\section*{Spontaneous etch rate from partial pressure and reaction probability: where does each factor come from?}

Hydrogen atoms strike a germanium surface, no ions take part, and the germanium leaves as GeH$_4$. My gas is a mixture of H and H$_2$ at a total pressure of 1 Pa and a temperature of 400 K, and the mole fraction of H atoms in it is 0.1. Suppose I know which fraction of the arriving H atoms ends up in GeH$_4$. How fast does the surface recede?

I can guess that the answer is a flux times a probability divided by a density, but I get stuck on four points:
\begin{enumerate}
\item Which pressure goes into the flux, and where does the $\sqrt{2\pi}$ come from?
\item Do I multiply or divide by the 4 in GeH$_4$?
\item Do H atoms that recombine and leave as H$_2$ count as reacted?
\item How does the rate depend on the gas temperature?
\end{enumerate}
I would like to see every step.

\section*{Answer}

The surface recedes at the speed
\begin{equation}
R=\frac{\varepsilon\,p}{x\,n_s\sqrt{2\pi m k T_g}} .
\tag{1}
\end{equation}
Here $p$ is the partial pressure of the etchant atoms, $m$ the mass of one such atom, $T_g$ the gas temperature, $k$ Boltzmann's constant and $n_s$ the number of substrate atoms per volume of solid. The product holds $x$ etchant atoms per substrate atom, so $x=4$ for GeH$_4$. The number $\varepsilon$ is the fraction of incident etchant atoms that leaves in the product.

\subsection*{Premises}

Let the surface be the plane $z=0$, with the solid at $z<0$ and the gas at $z>0$.

\begin{enumerate}
\item[(a)] The etchant atoms come from an ideal gas at rest, with number density $n$ and a Maxwell distribution at temperature $T_g$. They reach the surface without collisions and without forces on the way. By Liouville's theorem the distribution is constant along such paths, so the atoms that arrive have the incoming half of the same Maxwell distribution. The pressure $p$ belongs to this supplying gas.
\item[(b)] The surface is in a steady state: the amount of hydrogen held on it does not change with time.
\item[(c)] Substrate atoms leave in the product and in no other way, and no product returns.
\item[(d)] The solid has uniform density $n_s$, and the surface stays plane while it recedes.
\end{enumerate}

\subsection*{Step 1: pressure and density}

The Maxwell distribution is a product of three equal factors, one for each velocity component. The factor for $v_z$ is
\begin{equation}
\varphi(v_z)=\sqrt{\frac{m}{2\pi kT_g}}\;
\exp\!\left(-\frac{m v_z^2}{2kT_g}\right),
\qquad \int_{-\infty}^{\infty}\varphi(v_z)\,dv_z=1 .
\tag{2}
\end{equation}
The factors for $v_x$ and $v_y$ integrate to 1. Any average of a quantity that depends on $v_z$ alone therefore needs $\varphi(v_z)$ alone.

The pressure is the flow of $z$-momentum through a plane parallel to the surface, per area and time. Atoms with velocity component $v_z$ cross the plane at a rate proportional to $|v_z|$ and carry the momentum $mv_z$. Upward and downward crossings contribute with the same sign, because a downward crossing moves negative momentum downward. Hence
\begin{equation}
p=n\int_{-\infty}^{\infty} m v_z^2\,\varphi(v_z)\,dv_z
 =n\,m\,\frac{kT_g}{m}=n kT_g .
\tag{3}
\end{equation}
This is the ideal gas law for the etchant atoms by themselves. In a mixture at one temperature each species obeys it with its own density, so a species with mole fraction $y$ has the partial pressure
\begin{equation}
p=y\,p_{\mathrm{tot}} .
\tag{4}
\end{equation}

\subsection*{Step 2: the flux onto the surface}

Write $u=-v_z$ for the speed of approach. During a short time $dt$, the atoms with a given velocity that strike an area $A$ are those inside a slanted cylinder with base $A$ and height $u\,dt$. Its volume is $A u\,dt$, whatever the values of $v_x$ and $v_y$. Summing over all atoms that approach, $u>0$, and dividing by $A\,dt$ gives the incident flux
\begin{equation}
\Gamma=n\int_0^\infty u\,\varphi(u)\,du .
\tag{5}
\end{equation}
The integral is elementary, because $u\,e^{-mu^2/2kT_g}$ is the derivative of $-(kT_g/m)\,e^{-mu^2/2kT_g}$:
\begin{equation}
\int_0^\infty u\,e^{-mu^2/2kT_g}\,du=\frac{kT_g}{m} .
\tag{6}
\end{equation}
With the prefactor of (2),
\begin{equation}
\Gamma=n\sqrt{\frac{m}{2\pi kT_g}}\;\frac{kT_g}{m}
=n\sqrt{\frac{kT_g}{2\pi m}} .
\tag{7}
\end{equation}
Now insert $n=p/kT_g$ from (3):
\begin{equation}
\Gamma=\frac{p}{\sqrt{2\pi m kT_g}} .
\tag{8}
\end{equation}
The $\sqrt{2\pi}$ is thus the normalisation of the one-dimensional Gaussian.

The same flux can be written with the mean speed. In three dimensions
\begin{equation}
\bar v=\int_0^\infty v\;4\pi v^2\left(\frac{m}{2\pi kT_g}\right)^{3/2}
e^{-mv^2/2kT_g}\,dv=\sqrt{\frac{8kT_g}{\pi m}} ,
\tag{9}
\end{equation}
and comparison with (7) gives $\Gamma=n\bar v/4$.

\subsection*{Step 3: what the reaction probability counts}

An H atom that arrives with velocity $\mathbf v$ may return as H, leave in H$_2$, or leave in GeH$_4$. Let $\varepsilon(\mathbf v)$ be the fraction of atoms arriving with velocity $\mathbf v$ that finally leaves in GeH$_4$. Fast atoms strike more often than slow ones, so the average over incident atoms carries the weight $u$:
\begin{equation}
\varepsilon=\frac{n}{\Gamma}\int_{u>0}\varepsilon(\mathbf v)\,u\,
\varphi(v_x)\varphi(v_y)\varphi(u)\,dv_x\,dv_y\,du .
\tag{10}
\end{equation}
With this definition, the number of H atoms bound for the product is $\varepsilon\Gamma$ per area and time, even if the probability depends on velocity.

A simple model shows what the weight does. Let $\varepsilon(\mathbf v)=\varepsilon_0$ if the energy of approach $mu^2/2$ exceeds a threshold $E_0$, and zero otherwise. Then
\begin{equation}
\varepsilon=\varepsilon_0\,
\frac{\displaystyle\int_{\sqrt{2E_0/m}}^\infty u\,e^{-mu^2/2kT_g}\,du}
{\displaystyle\int_0^\infty u\,e^{-mu^2/2kT_g}\,du}
=\varepsilon_0\,e^{-E_0/kT_g} .
\tag{11}
\end{equation}
In this model $\varepsilon$ depends on the gas temperature. If $\varepsilon(\mathbf v)$ does not depend on velocity, (10) returns that constant value.

\subsection*{Step 4: the hydrogen balance}

Let $J_{\mathrm{GeH_4}}$, $J_{\mathrm{H_2}}$ and $J_{\mathrm H}$ be the numbers of particles that leave per area and time. By premise (b), as many hydrogen atoms leave as arrive:
\begin{equation}
\Gamma=4J_{\mathrm{GeH_4}}+2J_{\mathrm{H_2}}+J_{\mathrm H} .
\tag{12}
\end{equation}
Here $J_{\mathrm{H_2}}$ counts molecules formed from incident atoms. Molecules of the gas that strike the surface and bounce off add equally to arrival and departure, and they cancel. Dividing (12) by $\Gamma$ splits the incident atoms into three fractions:
\begin{equation}
\varepsilon=\frac{4J_{\mathrm{GeH_4}}}{\Gamma},\qquad
\rho=\frac{2J_{\mathrm{H_2}}}{\Gamma},\qquad
1-\varepsilon-\rho=\frac{J_{\mathrm H}}{\Gamma} .
\tag{13}
\end{equation}
Recombined atoms are in $\rho$ and do not count in $\varepsilon$. An atom can be lost from the gas without removing any germanium.

\subsection*{Step 5: the germanium balance}

Each GeH$_4$ molecule removes one germanium atom and uses four hydrogen atoms. By (13), the number of germanium atoms removed per area and time is $J_{\mathrm{GeH_4}}=\varepsilon\Gamma/4$. For a product with $x$ etchant atoms per substrate atom the same count gives
\begin{equation}
J_s=\frac{\varepsilon\,\Gamma}{x} .
\tag{14}
\end{equation}
So you divide by $x$: the more hydrogen each germanium atom needs, the fewer germanium atoms a given supply removes.

In the time $dt$ the surface recedes by $R\,dt$. The volume removed under an area $A$ is $A R\,dt$, and by premise (d) it held $n_s A R\,dt$ substrate atoms. By premise (c) all of them left in the product, so
\begin{equation}
n_s A R\,dt=J_s A\,dt
\quad\Longrightarrow\quad
R=\frac{J_s}{n_s}=\frac{\varepsilon\,\Gamma}{x\,n_s} .
\tag{15}
\end{equation}
Inserting (8) gives (1). The units agree: $\Gamma$ is a number per area and time, $n_s$ a number per volume, and their ratio is a speed.

\subsection*{The surface moves: does that change the flux?}

Equation (5) treats the surface as fixed. If it withdraws from the gas at speed $w$, an atom must approach faster than $w$ to hit it, and the height of the cylinder becomes $(u-w)\,dt$:
\begin{equation}
\Gamma(w)=n\int_w^\infty (u-w)\,\varphi(u)\,du,\qquad
\frac{d\Gamma}{dw}\bigg|_{w=0}=-n\int_0^\infty\varphi(u)\,du=-\frac n2 .
\tag{16}
\end{equation}
The lower limit adds nothing to the derivative, because the integrand vanishes there. Setting $w=R$ and using (15), the relative change of the flux is, to first order,
\begin{equation}
\frac{\Gamma(R)-\Gamma}{\Gamma}=-\frac{nR}{2\Gamma}
=-\frac{\varepsilon\,n}{2x\,n_s} .
\tag{17}
\end{equation}
It is set by the ratio of the gas density to the density of the solid. Equation (1) is the leading order in this ratio.

\subsection*{Pressure of the supply and pressure at the wall}

By premise (a), $p$ belongs to the gas that supplies the atoms. The density right at the surface is the sum of the densities of the arriving and the returning H atoms. The incoming half of the distribution contributes $n/2$. Assume that the returning H atoms have the outgoing half of a Maxwell distribution at the same $T_g$. Their flux is $(1-\varepsilon-\rho)\Gamma$, so their density is $(1-\varepsilon-\rho)\,n/2$. The sum is
\begin{equation}
n_w=n\left(1-\frac{\varepsilon+\rho}{2}\right) .
\tag{18}
\end{equation}
If you know the density $n_w$ at the wall instead of the supply pressure, put
\begin{equation}
p=\frac{n_w kT_g}{1-(\varepsilon+\rho)/2}
\tag{19}
\end{equation}
into (1).

\subsection*{Your four points}

\textbf{Pressure.} Use the partial pressure (4) of the H atoms. Putting the total pressure into (1) would multiply the rate by $1/y$.

\textbf{The factor 4.} It stands in the denominator because $\varepsilon$ counts hydrogen atoms. If you instead define a yield $Y$ as germanium atoms removed per incident H atom, then $Y=\varepsilon/x$ and $R=Y\Gamma/n_s$, with no further factor $x$. Since $\varepsilon\le 1$, this yield cannot exceed $1/4$ for GeH$_4$.

\textbf{Recombination.} It enters $\rho$, not $\varepsilon$. At a fixed supply pressure and fixed $\varepsilon$, the rate (1) does not depend on $\rho$.

\textbf{Gas temperature.} At fixed $\varepsilon$ and fixed $p$, the rate varies as $T_g^{-1/2}$. At fixed $\varepsilon$ and fixed density $n$, (7) gives $T_g^{+1/2}$ instead. The two statements agree, because keeping $p$ fixed while heating the gas lowers $n$ as $1/T_g$. In the threshold model (11), the factor $e^{-E_0/kT_g}$ multiplies either law.

The two curves cross at 400 K, the temperature of your gas, and on heating from there the rate falls at fixed $p$ but rises at fixed $n$. Plotted is the rate (1) divided by its value for your gas, with $\varepsilon$ held fixed on both curves and either $p$ or $n$ kept at its value for your gas.

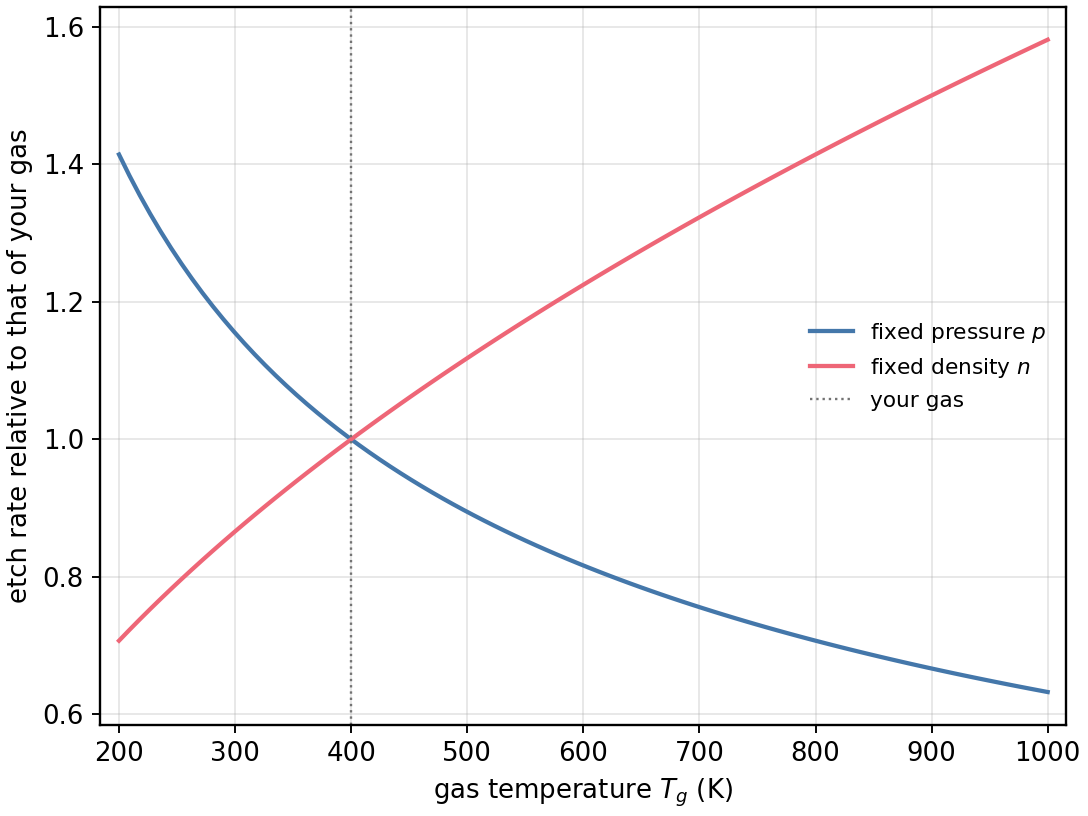

A consequence for the profile follows from (5). The Maxwell distribution depends on speed and not on direction, so a plane face of any orientation receives the same $\Gamma$ if atoms can reach it from its whole half-space. With equal $\varepsilon$ on such faces, the lateral rate equals the vertical rate, and the anisotropy $1-R_{\mathrm{lat}}/R_{\mathrm{vert}}$ is zero.

\subsection*{Numbers for H on germanium}

Take your gas as the supply of premise (a). Equation (4) gives $p=$ 0.100 Pa, and (3) gives an H density of 1.81 × 10¹⁹ m$^{-3}$. With $m=$ 1.008 amu, the flux (8) is
\begin{center}
$\Gamma=$ 1.31 × 10²² m$^{-2}$\,s$^{-1}$.
\end{center}

For the solid I use a model germanium crystal with an assumed atom density $n_s=$ 4.4 × 10²² cm$^{-3}$. I also assume a reaction probability $\varepsilon=$ 0.01 and a recombination fraction $\rho=$ 0.09. The rate below is therefore the model's. With $x=4$, equation (1) gives
\begin{center}
$R=$ 0.746 nm/s.
\end{center}

Removing a layer of 50 nm takes 67.1 s. During that time 8.80 × 10²³ H atoms arrive per square metre. By (15) this number is $x n_s d/\varepsilon$ for a layer of thickness $d$, so at fixed $\varepsilon$ a change of pressure alters the time but not the number of atoms needed.

The relative change of flux caused by the moving surface, from (17), is $-$5.14 × 10⁻¹³. The partial pressure computed from the density at the wall, $n_wkT_g$, is 0.0950 Pa by (18). Putting that value into (1) without the correction (19) would make the calculated rate 5 percent too low.